\section{Atomicity sum rule for polyatomic vapour}

\subsection{Statement and conventions}

A vapour of one element X contains molecules X$_n$ of several sizes $n$. The example here is phosphorus vapour at 1200 K, modelled as a mixture of P$_2$ and P$_4$. Size $n$ has the partial pressure $p_n$, and $P=\sum_n p_n$ is the pressure of the element's vapour. A carrier gas does not count towards $P$. The set of sizes is finite.

Let $\mu$ be the chemical potential of X per mole of atoms. The atomic activity $a$ is defined by
\begin{equation}
a=\exp\!\left(\frac{\mu-\mu^{\mathrm{ref}}}{RT}\right),
\label{eq:a}
\end{equation}
where the reference value $\mu^{\mathrm{ref}}$ depends on temperature alone. The fraction of molecules that have size $n$ is $y_n=p_n/P$. The mean atomicity, the mean square and the variance are
\begin{equation}
\bar n=\sum_n n\,y_n,\qquad
\overline{n^2}=\sum_n n^2y_n,\qquad
\sigma^2=\overline{n^2}-\bar n^2 .
\label{eq:avg}
\end{equation}
These are averages over molecules, so one P$_4$ has the same weight as one P$_2$.

The sum rule has two parts, both at constant temperature:
\begin{equation}
\frac{d\ln P}{d\ln a}=\bar n,\qquad
\frac{d\bar n}{d\ln a}=\sigma^2 .
\label{eq:rule}
\end{equation}
Inside a logarithm, a pressure is understood as divided by a fixed unit of pressure. A different choice of $\mu^{\mathrm{ref}}$ adds a constant to $\ln a$ and leaves both derivatives unchanged.

Two derivations follow. The first differentiates the law of mass action. The second counts atoms in a small open volume and uses no formation constants.

\subsection{First derivation: mass action}

\textbf{Step 1. One chemical potential for all sizes.} When molecules can exchange atoms, equilibrium ties their chemical potentials together. For phosphorus the reaction P$_4\rightleftharpoons2\,$P$_2$ requires $\mu_4=2\mu_2$, where $\mu_n$ is the chemical potential per mole of molecules X$_n$. The quotient $\mu_n/n$ is then the same for both sizes, and it is the atomic chemical potential. In general,
\begin{equation}
\mu_n=n\mu .
\label{eq:eq}
\end{equation}

\textbf{Step 2. Partial pressures.} In an ideal gas mixture
\begin{equation}
\mu_n=\mu_n^\circ(T)+RT\ln\frac{p_n}{p^\circ},
\label{eq:ideal}
\end{equation}
with a fixed standard pressure $p^\circ$. Insert (\ref{eq:eq}), replace $\mu$ by $\mu^{\mathrm{ref}}+RT\ln a$ from (\ref{eq:a}), and solve for $p_n$:
\begin{equation}
p_n=K_n a^n,\qquad
K_n=p^\circ\exp\!\left(\frac{n\mu^{\mathrm{ref}}-\mu_n^\circ}{RT}\right).
\label{eq:mass}
\end{equation}
The factor $K_n$ has the unit of pressure and is constant at constant temperature.

\textbf{Step 3. The first part.} Since $d(a^n)/d\ln a=n\,a^n$,
\begin{equation}
\frac{dp_n}{d\ln a}=n\,p_n .
\label{eq:dp}
\end{equation}
Summing over the sizes gives
\begin{equation}
\frac{dP}{d\ln a}=\sum_n n\,p_n=P\,\bar n ,
\end{equation}
and division by $P$ yields $d\ln P/d\ln a=\bar n$.

\textbf{Step 4. The shares.} From $\ln y_n=\ln p_n-\ln P$, with (\ref{eq:dp}) and the result of Step 3,
\begin{equation}
\frac{dy_n}{d\ln a}=y_n\,(n-\bar n).
\label{eq:share}
\end{equation}
Molecules larger than the mean gain share when the activity rises, and smaller ones lose it. The changes add up to zero, because $\sum_n y_n(n-\bar n)=\bar n-\bar n$.

\textbf{Step 5. The second part.} Multiply (\ref{eq:share}) by $n$ and sum:
\begin{equation}
\frac{d\bar n}{d\ln a}=\sum_n n\,y_n(n-\bar n)
=\overline{n^2}-\bar n^2=\sigma^2 .
\end{equation}
This completes the first derivation.

\subsection{Second derivation: counting atoms in an open box}

Mark out a fixed volume $V$ inside the vapour. Molecules enter and leave it freely, and a molecule belongs to the box when its centre of mass lies inside. Let $M$ be the number of molecules in the box and $N$ the number of atoms they contain. Both numbers fluctuate. Write $E$ for an expected value, Var for a variance, and $m=E(M)$.

\textbf{Step 1. What the reservoir dictates.} The surrounding vapour fixes $T$ and $\mu$. The grand canonical distribution gives the probability of finding $N$ atoms as
\begin{equation}
\Pr(N)=\frac{a^N Z_N}{\Xi},\qquad
\Xi=\sum_{N\ge0}a^N Z_N .
\label{eq:gc}
\end{equation}
Here $Z_N$ is the partition function of $N$ atoms in the box, summed over all ways to group them into molecules, times $\exp(N\mu^{\mathrm{ref}}/RT)$. It depends on $T$ and $V$ but not on $a$, and $Z_0=1$. Differentiating $\ln\Xi$ once gives
\begin{equation}
\frac{d\ln\Xi}{d\ln a}=\frac{\sum_N N a^N Z_N}{\Xi}=E(N).
\label{eq:m1}
\end{equation}
Differentiating once more, by the quotient rule,
\begin{equation}
\frac{dE(N)}{d\ln a}=E(N^2)-E(N)^2=\mathrm{Var}(N).
\label{eq:m2}
\end{equation}
These two relations concern atoms in a box. They say nothing yet about molecular sizes.

\textbf{Step 2. What independent molecules dictate.} Divide the box into $w$ equal cells, with $w$ large. Molecules of an ideal gas do not influence one another, so the contents of different cells are independent. A cell holds one molecule of size $n$ with probability $m\,y_n/w$, up to terms of order $1/w^2$. Cells with two or more molecules contribute terms of order $1/w^2$ to the probabilities and to the first two moments. Summed over $w$ cells, such terms vanish as $w\to\infty$.

The number of atoms in one cell has mean $m\bar n/w$ and mean square $m\overline{n^2}/w$ to this order. Means of independent cells add, and so do variances. Hence
\begin{equation}
E(N)=m\,\bar n,
\label{eq:c1}
\end{equation}
\begin{equation}
\mathrm{Var}(N)=\lim_{w\to\infty}w\left[\frac{m\,\overline{n^2}}{w}
-\left(\frac{m\,\bar n}{w}\right)^2\right]=m\,\overline{n^2}.
\label{eq:c2}
\end{equation}
The box is empty when every cell is empty:
\begin{equation}
\Pr(N=0)=\lim_{w\to\infty}\left(1-\frac{m}{w}\right)^w=e^{-m}.
\label{eq:c0}
\end{equation}

\textbf{Step 3. The empty box joins the two descriptions.} Equation (\ref{eq:gc}) gives $\Pr(N=0)=1/\Xi$. Comparison with (\ref{eq:c0}) gives
\begin{equation}
\ln\Xi=m .
\label{eq:join}
\end{equation}
The logarithm of the grand partition function is the expected number of molecules.

\textbf{Step 4. The first part.} Put (\ref{eq:join}) and (\ref{eq:c1}) into (\ref{eq:m1}):
\begin{equation}
\frac{dm}{d\ln a}=m\,\bar n .
\label{eq:dm}
\end{equation}
The ideal gas law reads $m=PV/(k_{\mathrm B}T)$. At fixed $V$ and $T$ the quantities $m$ and $P$ are proportional, so $d\ln P/d\ln a=\bar n$.

\textbf{Step 5. The second part.} Put (\ref{eq:c1}) and (\ref{eq:c2}) into (\ref{eq:m2}) and apply the product rule:
\begin{equation}
\bar n\,\frac{dm}{d\ln a}+m\,\frac{d\bar n}{d\ln a}=m\,\overline{n^2}.
\end{equation}
By (\ref{eq:dm}) the first term is $m\bar n^2$. Division by $m$ leaves
\begin{equation}
\frac{d\bar n}{d\ln a}=\overline{n^2}-\bar n^2=\sigma^2 .
\end{equation}
This completes the second derivation.

\subsection{What each route assumes}

\textbf{Shared premises.} Both routes hold the temperature constant, treat the vapour as an ideal gas, and let molecules of different size exchange atoms until equilibrium is reached.

\textbf{The mass-action route} expresses equilibrium as $\mu_n=n\mu$ and ideality as the logarithmic law (\ref{eq:ideal}). From these it obtains $p_n=K_na^n$ with $K_n$ independent of $a$. It needs no probabilities.

\textbf{The counting route} expresses equilibrium through (\ref{eq:gc}), where the weight depends on activity through the total number of atoms, whatever molecules they form. It expresses ideality twice: as independence of the cells and as the gas law $PV=mk_{\mathrm B}T$. It needs neither the chemical potential of a single species nor any $K_n$.

\textbf{Carrier gas.} An ideal carrier gas at fixed chemical potential leaves both routes intact. In the first, $\mu_n$ depends on the partial pressure of X$_n$ alone. In the second, the carrier multiplies every $Z_N$ by the same factor, which cancels from the probabilities.

\textbf{Why the exchange of atoms matters.} Suppose the sizes cannot interconvert and the vapour is compressed at fixed composition. Every partial pressure then grows in the same proportion, $d\ln p_n=d\ln P$. A common activity would require $d\ln p_n=n\,d\ln a$. With two different sizes present, both conditions hold together when $d\ln P=0$ and in no other case. A compressed vapour of frozen composition therefore has no single atomic activity along its path, and (\ref{eq:rule}) does not apply to it.

\subsection{The phosphorus model at 1200 K}

The dissociation constant of the model is
\begin{equation}
K_{\mathrm d}=\frac{p_2^2}{p_4},
\end{equation}
with an assumed value of 1000 Pa at 1200 K. All numbers below belong to this model.

Choose as reference the vapour in which $p_2=p_4$. The definition of $K_{\mathrm d}$ then makes both partial pressures equal to $K_{\mathrm d}$ at $a=1$, so $K_2=K_4=K_{\mathrm d}$. With $x=a^2=p_4/p_2$,
\begin{equation}
\frac{P}{K_{\mathrm d}}=x+x^2,\qquad
x=\frac{\sqrt{1+4P/K_{\mathrm d}}-1}{2}.
\label{eq:x}
\end{equation}
The share of P$_4$ is $y_4=x/(1+x)$, and the averages are
\begin{equation}
\bar n=\frac{2+4x}{1+x},\qquad
\sigma^2=\frac{4x}{(1+x)^2}=(4-\bar n)(\bar n-2).
\label{eq:pn}
\end{equation}
The last form follows from $4-\bar n=2/(1+x)$ and $\bar n-2=2x/(1+x)$. In a mixture of two known sizes, the mean therefore fixes the variance.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$P$ (Pa) & $a$ & $y_4$ & $\bar n$ & $\sigma^2$\\
\hline
100 & 0.303 & 0.0839 & 2.17 & 0.308\\
1000 & 0.786 & 0.382 & 2.76 & 0.944\\
10000 & 1.64 & 0.730 & 3.46 & 0.789\\
100000 & 3.08 & 0.905 & 3.81 & 0.344\\
\hline
\end{tabular}
\end{center}

The column $\bar n$ is the local slope of $\ln P$ against $\ln a$. It lies between 2 and 4 and rises with pressure. The column $\sigma^2$ is the rate at which this slope grows with $\ln a$.

The plot below shows $P$ and the two partial pressures against $a$ on logarithmic axes, at 1200 K and with $K_{\mathrm d}=$ 1000 Pa. The partial pressures are straight lines of slope 2 for P$_2$ and slope 4 for P$_4$, which cross at $a=1$. The curve of $P$ runs close to $p_2$ at low activity and approaches $p_4$ at high activity, so its slope $\bar n$ climbs from near 2 to near 4.

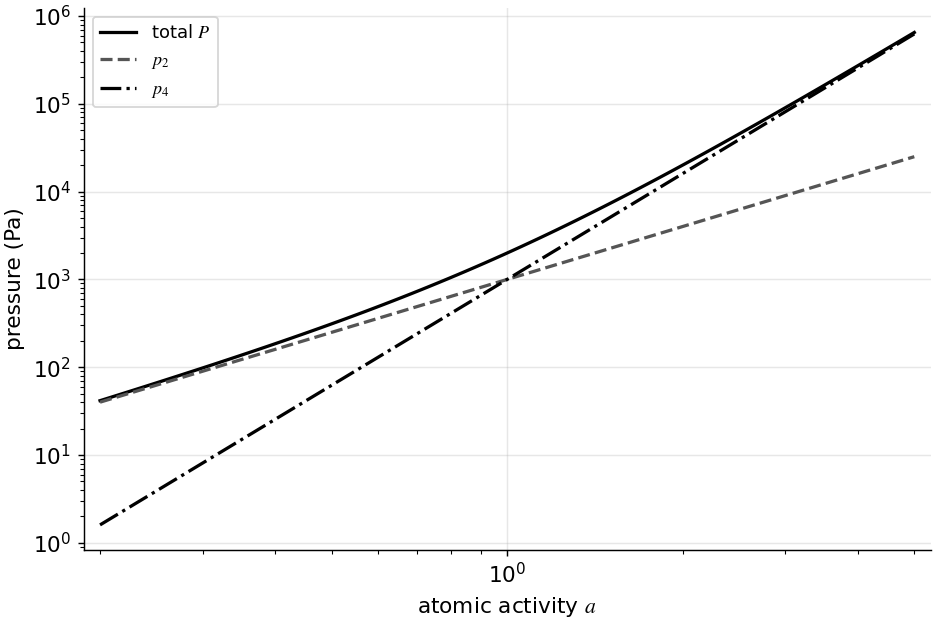

\subsection{From a pressure step to a chemical potential step}

Inverting the first part of the rule gives
\begin{equation}
\frac{d\ln a}{d\ln P}=\frac1{\bar n},\qquad
d\mu=\frac{RT}{\bar n}\,d\ln P .
\label{eq:inv}
\end{equation}
For a finite step, let $L=\ln(P'/P)$ be the change in $\ln P$. The second derivative of $\ln a$ follows from the second part of the rule:
\begin{equation}
\frac{d^2\ln a}{d(\ln P)^2}=-\frac1{\bar n^2}\frac{d\bar n}{d\ln P}
=-\frac{\sigma^2}{\bar n^3}.
\end{equation}
To second order in $L$, the Taylor expansion is therefore
\begin{equation}
\Delta\ln a\approx\frac{L}{\bar n}-\frac{\sigma^2L^2}{2\bar n^3},
\label{eq:taylor}
\end{equation}
with $\bar n$ and $\sigma^2$ taken at the starting pressure.

Raise the pressure from 10000 Pa to 20000 Pa. The first term of (\ref{eq:taylor}) gives 0.2003, and both terms together give 0.1958. The closed form (\ref{eq:x}), applied at both pressures, gives $\Delta\ln a=$ 0.1962. The variance term brings the estimate closer to this value. The chemical potential of phosphorus rises by $RT\,\Delta\ln a=$ 1.96 kJ per mole of atoms.

If the vapour were treated as pure P$_4$, the same step would give $L/4=$ 0.1733; treated as pure P$_2$, it would give $L/2=$ 0.3466. The mixture lies between the two because $2<\bar n<4$ along the whole step.

\subsection{Slope of a film stability boundary}

Consider a model phosphide film MP of fixed composition in contact with a melt that contains the metal M at activity $a_{\mathrm M}$. Take the chemical potential of the solid as independent of pressure. Equilibrium between film, melt and vapour requires $\mu_{\mathrm{MP}}=\mu_{\mathrm M}+\mu$, so at constant temperature
\begin{equation}
a_{\mathrm M}\,a=K_{\mathrm s},
\end{equation}
with a constant $K_{\mathrm s}$. The film tends to decompose when the product falls below $K_{\mathrm s}$. On the boundary $d\ln a=-d\ln a_{\mathrm M}$, and the sum rule gives
\begin{equation}
\frac{d\ln P}{d\ln a_{\mathrm M}}=-\bar n .
\end{equation}
In a diagram of $\ln P$ against $\ln a_{\mathrm M}$, the boundary is a curve whose slope lies between $-4$ and $-2$. It is convex, since its second derivative is $\sigma^2>0$.

Start on the boundary at 10000 Pa and dilute the melt until $a_{\mathrm M}$ is halved. The activity $a$ must double, so $x$ becomes $4x$, and the required pressure rises by the factor
\begin{equation}
\frac{P'}{P}=\frac{4x+16x^2}{x+x^2}=\frac{4+16x}{1+x}.
\end{equation}
For the model this factor is 12.8. Pure P$_2$ would give 4 and pure P$_4$ would give 16.

\subsection{Problems with solutions}

\textbf{Problem 1.} Argon at a fixed partial pressure $p_{\mathrm c}$ of 90000 Pa is added to phosphorus vapour at $P=$ 10000 Pa. A gauge reads $G=P+p_{\mathrm c}$. Find $d\ln G/d\ln a$.

\textbf{Solution.} Since $p_{\mathrm c}$ is fixed, $dG=dP=P\bar n\,d\ln a$. Therefore
\begin{equation}
\frac{d\ln G}{d\ln a}=\frac{P}{G}\,\bar n ,
\end{equation}
which is 0.346 for the model. The sum rule applies to the pressure of the element's vapour, and the gauge slope carries the extra factor $P/G$.

\textbf{Problem 2.} At which pressure does the mean atomicity respond most strongly to a relative change in pressure?

\textbf{Solution.} Dividing the second part of the rule by the first, and using (\ref{eq:pn}), gives
\begin{equation}
\frac{d\bar n}{d\ln P}=\frac{\sigma^2}{\bar n}
=\frac{(4-\bar n)(\bar n-2)}{\bar n}=6-\bar n-\frac8{\bar n}.
\end{equation}
The derivative with respect to $\bar n$ is $-1+8/\bar n^2$. It vanishes at $\bar n=2\sqrt2$, and the second derivative $-16/\bar n^3$ is negative, so this is a maximum. Its height is $6-4\sqrt2=$ 0.343. The corresponding ratio is $x=(\bar n-2)/(4-\bar n)=1/\sqrt2$, and (\ref{eq:x}) gives
\begin{equation}
P=K_{\mathrm d}\left(\frac12+\frac1{\sqrt2}\right),
\end{equation}
or 1210 Pa in the model.

\textbf{Problem 3.} The atoms in the vapour have the molar concentration $c=\bar nP/(RT)$. Find $d\ln c/d\ln a$.

\textbf{Solution.} At constant temperature $\ln c=\ln\bar n+\ln P+\mathrm{const}$. Both parts of the rule enter:
\begin{equation}
\frac{d\ln c}{d\ln a}=\frac{\sigma^2}{\bar n}+\bar n
=\frac{\overline{n^2}}{\bar n}.
\end{equation}
This is the mean size of the molecule to which a randomly chosen atom belongs, because a molecule of size $n$ is picked with weight $n\,y_n$. At 10000 Pa the model gives 3.69, against a mean over molecules of 3.46.